# Choosing the exchange fraction for a small polaron

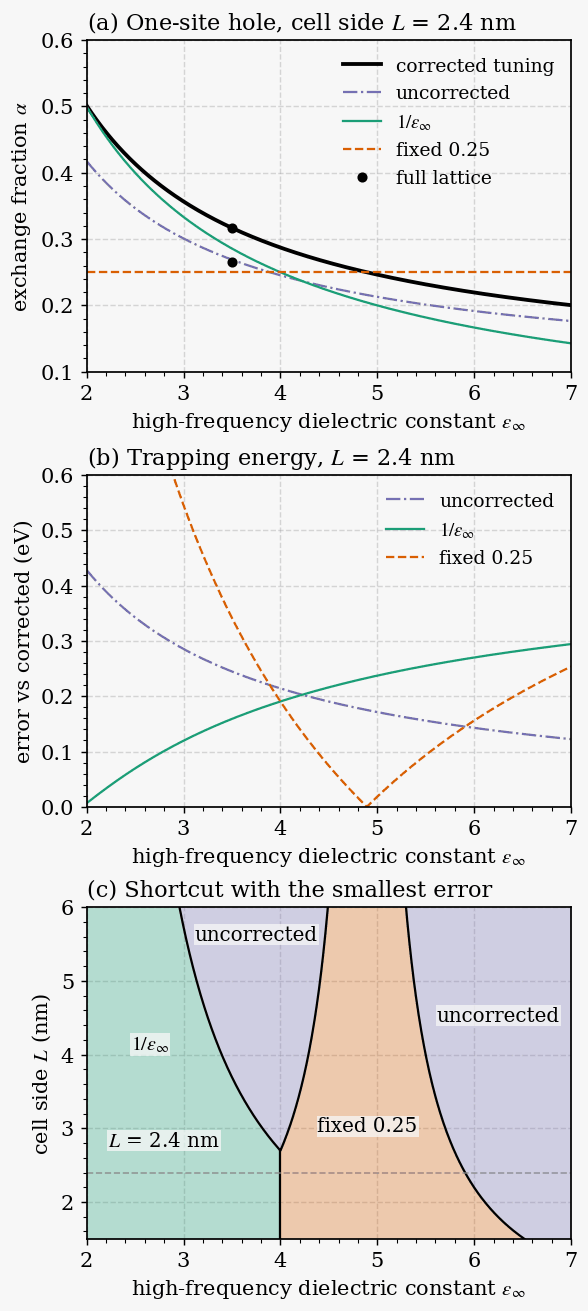

In a hybrid functional, the fraction $\alpha$ of exact exchange can be tuned so that a trapped hole's level stays fixed when the hole is removed and the ions are held still. In a periodic cell of side $L$, both levels must first be corrected for image charges and the neutralizing background. The figure compares three shortcuts with this corrected tuning, for a model hole confined to one site of a polar crystal. At $\varepsilon_\infty = 3.5$, the points in (a) show the corrected and uncorrected results when the hole may spread over a lattice.

## Three sources of error

**Uncorrected tuning** omits the level corrections. Its error in $\alpha$ scales as $1/(\varepsilon_\infty L)$, so it is the only shortcut that improves with cell size. This scaling assumes a compact hole and a Fock interaction truncated to exclude images.

**The choice $\alpha = 1/\varepsilon_\infty$** needs no polaron calculation and is the limit for a wide hole. For a compact hole, weaker short-range screening raises the required $\alpha$, while semilocal exchange lowers it. The two effects nearly cancel at the left edge of (a), but not further right.

**The fixed fraction 0.25** is right where the black curve happens to cross it. Left of that crossing it traps the hole too weakly, right of it too strongly. Panel (b) plots error magnitudes, so the change of sign appears as a V.

## Regions of preference

The boundaries in (c) follow from how the errors scale. At $\varepsilon_\infty = 3$, panel (b) gives about 0.29 eV for uncorrected tuning and 0.12 eV for $1/\varepsilon_\infty$. Only the first falls with cell size, as $1/L$, so the two become equal at

$$L \approx 2.4\ \text{nm} \times \frac{0.29}{0.12} \approx 5.8\ \text{nm},$$

the height of the boundary there. The vertical boundary has a simpler origin: at $\varepsilon_\infty = 4$ the other two shortcuts prescribe the same $\alpha$, whatever the cell.

The orange region narrows upwards around the foot of the V in (b). At that dielectric constant, enlarging the cell cannot make uncorrected tuning the better choice, because its competitor has no error to beat.

The map ranks the shortcuts without certifying any of them. At $\varepsilon_\infty = 3.5$ and $L = 2.4$ nm the preferred one, $1/\varepsilon_\infty$, still misses about 0.16 eV, nearly a third of the 0.51 eV trapping energy found in the lattice model with a static dielectric constant of 10. The errors are measured against corrected tuning, not an exact energy, and the boundaries depend on the model's site charge, screening length and semilocal exchange.